\section*{Saddle point and classical over-barrier radius in the two-centre Coulomb problem}

One electron moves in the field of two nuclei with charge numbers $Z_1$ and $Z_2$, held at a distance $R$. Atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that lengths are in $a_0$ and energies in $E_h$. With $r_1$ and $r_2$ the distances of the electron from the nuclei, its potential energy is
\begin{equation}
V=-\frac{Z_1}{r_1}-\frac{Z_2}{r_2}. \label{V}
\end{equation}
The electron starts on nucleus 1, in the shell $n$. The repulsion between the nuclei is left out of the electronic energies and enters in comment 6. Two abbreviations recur: $s=\sqrt{Z_1}+\sqrt{Z_2}$ and $\delta=\sqrt{Z_1}-\sqrt{Z_2}$.

\subsection*{1. On the line ``the barrier top lies between the nuclei''}

\textbf{Problem.} Find every point at which the force on the electron vanishes, and the potential energy there.

\textbf{Solution.} Let $\mathbf r_i$ point from nucleus $i$ to the electron. The condition is
\begin{equation}
\nabla V=\frac{Z_1\mathbf r_1}{r_1^3}+\frac{Z_2\mathbf r_2}{r_2^3}=0 .
\end{equation}
Two vectors with positive coefficients cancel only if they are antiparallel. The electron must therefore sit on the segment between the nuclei, and no equilibrium exists off the axis or beyond either nucleus. Equal magnitudes require $Z_1/r_1^2=Z_2/r_2^2$. Together with $r_1+r_2=R$ this gives one point:
\begin{equation}
\frac{r_1}{r_2}=\sqrt{\frac{Z_1}{Z_2}},\qquad r_1=\frac{\sqrt{Z_1}}{s}R,\qquad r_2=\frac{\sqrt{Z_2}}{s}R. \label{pos}
\end{equation}
There $Z_1/r_1=\sqrt{Z_1}\,s/R$ and $Z_2/r_2=\sqrt{Z_2}\,s/R$. The sum of the two is $s^2/R$, hence
\begin{equation}
V_s=-\frac{(\sqrt{Z_1}+\sqrt{Z_2})^2}{R}. \label{Vs}
\end{equation}
Along the segment the second derivative of $V$ is $-2Z_1/r_1^3-2Z_2/r_2^3$, which is negative everywhere. The point is thus the maximum of $V$ on the segment. It lies nearer to the nucleus with the smaller charge.

\subsection*{2. On the line ``an electron above $V_s$ can cross''}

The ratio in \eqref{pos} describes a whole surface in space, while the force vanishes at a single point of it. The surface supplies the proof that no path around the axial barrier is lower.

\textbf{Problem.} Show that $V\ge V_s$ on the surface $r_1/r_2=\sqrt{Z_1/Z_2}$. Deduce for which energies $E$ the classically allowed regions around the two nuclei are connected. Find the curvatures of $V$ at the equilibrium point.

\textbf{Solution.} On the surface write $r_1=\sqrt{Z_1}\,t$ and $r_2=\sqrt{Z_2}\,t$. Then \eqref{V} becomes $V=-s/t$. The triangle inequality $r_1+r_2\ge R$ says $st\ge R$, so that
\begin{equation}
V=-\frac{s}{t}\ \ge\ -\frac{s^2}{R}=V_s .
\end{equation}
Equality holds where the triangle is flat, which is the point \eqref{pos}.

The ratio $r_1/r_2$ is zero at nucleus 1 and grows without bound towards nucleus 2. A continuous path from one nucleus to the other must therefore cross the surface. If $E<V_s$, the whole surface is forbidden and the two allowed regions are separate. If $E>V_s$, the straight segment is allowed throughout, because $V\le V_s$ on it, and the regions are connected.

For the curvatures, displace the electron by $\rho$ at right angles to the axis. Each $r_i$ becomes $\sqrt{r_i^2+\rho^2}$, and to second order $V$ rises by $\tfrac12\kappa\rho^2$ with
\begin{equation}
\kappa=\frac{Z_1}{r_1^3}+\frac{Z_2}{r_2^3}=\frac{s^4}{R^3\sqrt{Z_1Z_2}} .
\end{equation}
The curvature along the axis is $-2\kappa$. The potential falls in the axial direction and rises in both transverse directions, so the point is a saddle. The three curvatures add up to zero, as Laplace's equation demands away from the nuclei.

\subsection*{3. On the line ``the level is lowered by $Z_2/R$''}

\textbf{Problem.} Treat the attraction $-Z_2/r_2$ as a perturbation of the hydrogenic levels of nucleus 1. Find the first-order shift of the $1s$ level and the second-order shift due to the dipole part of the perturbation. State what $-Z_2/R$ means for $n>1$.

\textbf{Solution.} The $1s$ density is spherical about nucleus 1. By the shell theorem, a shell of radius $r$ contributes $1/R$ to the mean of $1/r_2$ if $r<R$, and $1/r$ if $r>R$. With the radial density $4Z_1^3r^2e^{-2Z_1r}$,
\begin{equation}
\left\langle\frac1{r_2}\right\rangle=\frac1R-\int_R^\infty 4Z_1^3r^2e^{-2Z_1r}\left(\frac1R-\frac1r\right)dr
=\frac1R-\left(Z_1+\frac1R\right)e^{-2Z_1R}. \label{pen}
\end{equation}
The shift $-Z_2/R$ is the first-order result without the exponential term. That term comes from the part of the density outside the radius $R$.

For the second order, let $z$ run from nucleus 1 towards nucleus 2. For $r<R$ the expansion of $1/r_2$ begins with $1/R+z/R^2$, so the dipole part of the perturbation is $-Fz$ with $F=Z_2/R^2$. The first-order correction $\psi_1$ to the $1s$ function $\psi_0$ obeys $(H_0-E_0)\psi_1=Fz\,\psi_0$. Its solution is
\begin{equation}
\psi_1=\frac{F}{Z_1^2}\,z\left(1+\frac{Z_1r}{2}\right)\psi_0 ,
\end{equation}
as insertion shows. The energy follows from $-F\langle\psi_0|z|\psi_1\rangle$. The angular mean of $z^2$ is $r^2/3$, and the $1s$ moments are $\langle r^2\rangle=3/Z_1^2$ and $\langle r^3\rangle=15/(2Z_1^3)$, so that
\begin{equation}
E_{\rm dip}=-\frac{9F^2}{4Z_1^4}=-\frac{9Z_2^2}{4Z_1^4R^4}. \label{dip}
\end{equation}

For $n>1$ the shell has $n^2$ degenerate orbitals. The sum of their first-order shifts is the trace of the perturbation within the shell. By Uns\"old's theorem the summed density is spherical, and the shell theorem gives $-n^2Z_2/R$ for the trace if the density outside $R$ is dropped. The formula
\begin{equation}
E_n(R)=-\frac{Z_1^2}{2n^2}-\frac{Z_2}{R} \label{level}
\end{equation}
is therefore the centroid of the shell when $n>1$, and the level itself when $n=1$.

\subsection*{4. On the line ``the level passes over the barrier at $R_c$''}

Both the level and the barrier sink as the nuclei approach. The barrier, as $-s^2/R$, sinks faster than the level, as $-Z_2/R$, and this decides the matter.

\textbf{Problem.} Find the distances at which the level \eqref{level} lies above the saddle. Compare the position of the saddle at the critical distance with the size of the unperturbed classical region. Find the error made if the shift $-Z_2/R$ is forgotten.

\textbf{Solution.} Subtract \eqref{Vs} from \eqref{level}. The square in \eqref{Vs} contains $Z_1+Z_2+2\sqrt{Z_1Z_2}$, and its term $Z_2$ cancels the shift of the level:
\begin{equation}
E_n(R)-V_s=\frac{Z_1+2\sqrt{Z_1Z_2}}{R}-\frac{Z_1^2}{2n^2}. \label{gap}
\end{equation}
The right side decreases steadily with $R$ and has one zero. The level lies above the saddle for
\begin{equation}
R<R_c=\frac{2n^2\left(Z_1+2\sqrt{Z_1Z_2}\right)}{Z_1^2}. \label{Rc}
\end{equation}

Without the second nucleus, the classical region of the shell is $-Z_1/r\le -Z_1^2/(2n^2)$, which ends at $r=2n^2/Z_1$. With $q=\sqrt{Z_2/Z_1}$, equations \eqref{Rc} and \eqref{pos} give
\begin{equation}
R_c=\frac{2n^2}{Z_1}(1+2q),\qquad r_1=\frac{2n^2}{Z_1}\,\frac{1+2q}{1+q}. \label{size}
\end{equation}
The last fraction lies between 1 and 2 for every positive $q$. At the critical distance the saddle is thus outside the unperturbed region, by less than a factor of two. The electron gets there because the attraction of nucleus 2 is stronger at the saddle than at nucleus 1, and the shift $-Z_2/R$ takes account of its value at nucleus 1 alone.

If the unshifted level $-Z_1^2/(2n^2)$ is compared with $V_s$, the condition becomes $R<2n^2s^2/Z_1^2$. This radius exceeds $R_c$ by $2n^2Z_2/Z_1^2$.

\subsection*{5. On the line ``inside $R_c$ the electron goes over''}

Comment 2 shows that a gate is open for $E>V_s$. It does not show that a given orbit finds the gate. The two-centre problem separates, so the question can be settled at fixed $R$.

\textbf{Problem.} For planar orbits, with no angular momentum about the axis, find which orbits starting near nucleus 1 cross to nucleus 2. Take $2n^2/Z_1\le R<R_c$ and the energy \eqref{level}.

\textbf{Solution.} Use $\xi=(r_1+r_2)/R\ge1$ and $\eta=(r_1-r_2)/R$, which runs from $-1$ at nucleus 1 to $+1$ at nucleus 2. The Hamiltonian is
\begin{equation}
H=\frac{2}{R^2}\,\frac{(\xi^2-1)p_\xi^2+(1-\eta^2)p_\eta^2}{\xi^2-\eta^2}-\frac{2Z_1}{R(\xi+\eta)}-\frac{2Z_2}{R(\xi-\eta)} .
\end{equation}
Set $H=E=-u/R$ and multiply by $R^2(\xi^2-\eta^2)/2$. The terms in $\xi$ and $\eta$ part, with a separation constant $a$:
\begin{align}
(1-\eta^2)p_\eta^2&=R\,[a-w(\eta)], & w&=(Z_1-Z_2)\eta-\tfrac12u\eta^2,\\
(\xi^2-1)p_\xi^2&=R\,[g(\xi)-a], & g&=(Z_1+Z_2)\xi-\tfrac12u\xi^2 .
\end{align}

The energy \eqref{level} means $u=Z_1^2R/(2n^2)+Z_2$. The stated range of $R$ translates into $Z_1+Z_2\le u<s^2$. Three facts follow.

First, $g$ has its vertex at $\xi=(Z_1+Z_2)/u\le1$. It falls for $\xi>1$, and motion in $\xi$ requires $a\le g(1)=Z_1+Z_2-u/2$.

Second, $w$ has its maximum at $\eta=(Z_1-Z_2)/u$, which lies between $-1$ and $1$. An orbit crosses if $a$ exceeds this maximum, $(Z_1-Z_2)^2/(2u)$. Then $p_\eta$ does not vanish on the way.

Third, an orbit on the side of nucleus 1 needs $a\ge w(-1)=Z_2-Z_1-u/2$. The whole range of $a$ on that side has the length $g(1)-w(-1)=2Z_1$.

The crossing orbits fill the part of this range between the maximum of $w$ and $g(1)$. Since $(Z_1-Z_2)^2=s^2\delta^2$ and $2(Z_1+Z_2)=s^2+\delta^2$, their share of the range is
\begin{equation}
f=\frac{1}{2Z_1}\left[Z_1+Z_2-\frac u2-\frac{(Z_1-Z_2)^2}{2u}\right]=\frac{(s^2-u)(u-\delta^2)}{4Z_1u}. \label{f}
\end{equation}
It vanishes at $u=s^2$, that is at $E=V_s$, and is positive for smaller $u$. The separated equations thus return the saddle energy \eqref{Vs} without reference to the saddle. They add that just inside $R_c$ a small share of the range of $a$ leads across. The quantity $f$ measures a range of the constant $a$; a probability would further require the distribution of $a$.

The share of crossing orbits grows steadily from zero as the nuclei come closer than $R_c$, and at equal $R/R_c$ it is larger for the larger $Z_2$. The curves show $f$ from \eqref{f} for the $1s$ level with $Z_1=$ 3 held fixed.

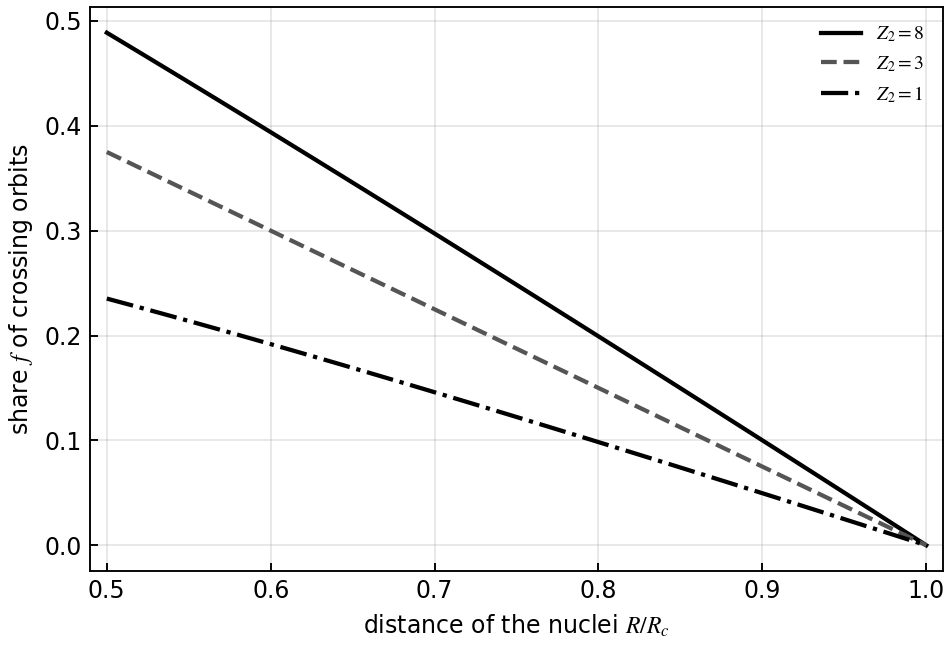

\subsection*{6. On the line ``the cross-section is of order $\pi R_c^2$''}

\textbf{Problem.} Let the nuclei move on a classical path with relative kinetic energy $E_{\rm c}$ at large distance and impact parameter $b$. Before the transfer, the ion with nucleus 1 carries the charge $Z_1-1$. Assume that no transfer happens on paths that stay outside $R_c$. Find the cross-section.

\textbf{Solution.} The nuclear repulsion $Z_1Z_2/R$ and the shift $-Z_2/R$ of the level add up to
\begin{equation}
U(R)=\frac{(Z_1-1)Z_2}{R}.
\end{equation}
The constant $-Z_1^2/(2n^2)$ has no effect on the path. Conservation of angular momentum gives the centrifugal energy $E_{\rm c}b^2/R^2$. At the closest approach the radial velocity is zero, hence
\begin{equation}
b^2=R^2\left[1-\frac{U(R)}{E_{\rm c}}\right]=R\left[R-\frac{(Z_1-1)Z_2}{E_{\rm c}}\right].
\end{equation}
Where the right side is positive, it grows with $R$. A larger $b$ therefore means a larger closest distance. For $E_{\rm c}>U(R_c)$ the path reaches $R_c$ if $b\le b_c$, with
\begin{equation}
\pi b_c^2=\pi R_c^2\left[1-\frac{U(R_c)}{E_{\rm c}}\right]. \label{bc}
\end{equation}
Let $P(b)$ be the probability of transfer. It is zero for $b>b_c$ by assumption, and the cross-section is
\begin{equation}
\sigma=2\pi\int_0^{b_c}P(b)\,b\,db=\bar P\,\pi b_c^2,\qquad 0\le\bar P\le1 .
\end{equation}
The area $\pi R_c^2$ is thus an upper bound under the stated premises. It becomes an estimate of $\sigma$ once $\bar P$ is assumed to be of order one and $E_{\rm c}$ to be large compared with $U(R_c)$.

\subsection*{7. On the pair Li$^{2+}(1s)$ and O$^{8+}$}

\textbf{Problem.} An electron in the $1s$ level of Li$^{2+}$ meets a bare oxygen nucleus at a relative kinetic energy of 5000 eV. Find (a) the saddle and the critical distance, (b) the effect of the terms dropped from the level in comment 3, (c) the geometric cross-section, and (d) the distance at which the level meets a level of O$^{7+}$.

\textbf{Solution.} The lithium ion has one electron, and both partners are point charges for it. The data are $Z_1=3$, $Z_2=8$ and $n=1$.

(a) Equation \eqref{Rc} gives $R_c=\tfrac29(3+2\sqrt{24})$, which is 2.844 $a_0$ or 0.150 nm. The saddle then lies 1.08 $a_0$ from the lithium nucleus, while the unperturbed classical region ends at $\tfrac23\,a_0$. Level and saddle share the energy −7.313 $E_h$. Of this, −2.813 $E_h$ is the shift by the oxygen nucleus. Forgetting the shift would give a radius of 4.62 $a_0$.

At $R=\tfrac45R_c$ the share \eqref{f} of crossing orbits is 0.20.

(b) At $R_c$ the exponential term in \eqref{pen} raises the level by 1.0 × 10⁻⁶ $E_h$. The dipole term \eqref{dip} lowers it by 0.0272 $E_h$, which is the larger of the two. With the dipole term included, the critical distance solves
\begin{equation}
\frac{Z_1+2\sqrt{Z_1Z_2}}{R}=\frac{Z_1^2}{2}+\frac{9Z_2^2}{4Z_1^4R^4}.
\end{equation}
The root next to $R_c$ is 2.826 $a_0$. The critical distance changes by less than one part in a hundred.

(c) The geometric area $\pi R_c^2$ is 0.0712 nm$^2$. The ions repel each other with charges 2 and 8, and $U(R_c)$ is 153 eV. Equation \eqref{bc} reduces the area to 0.0690 nm$^2$. The cross-section is $\bar P$ times this value.

(d) On the oxygen nucleus the shell $n'$ has the centroid $-Z_2^2/(2n'^2)-Z_1/R$, by \eqref{level} with the nuclei exchanged. It equals the lithium level where
\begin{equation}
\frac{Z_2-Z_1}{R}=\frac12\left(\frac{Z_2^2}{n'^2}-Z_1^2\right).
\end{equation}
For $n'\ge3$ the right side is negative and the lines do not cross. For $n'=2$ they cross at $R_x=\tfrac{10}{7}\,a_0$, and for $n'=1$ at a smaller distance. The outermost crossing lies inside $R_c$, so the barrier is already open when the energies match. If transfer is required to happen at this match, $R_x$ takes the place of $R_c$, and the area $\pi R_x^2$ is 0.25 times $\pi R_c^2$. The over-barrier radius fixes where the gate opens; the levels of the receiving ion fix where an electron of unchanged energy finds a place behind it.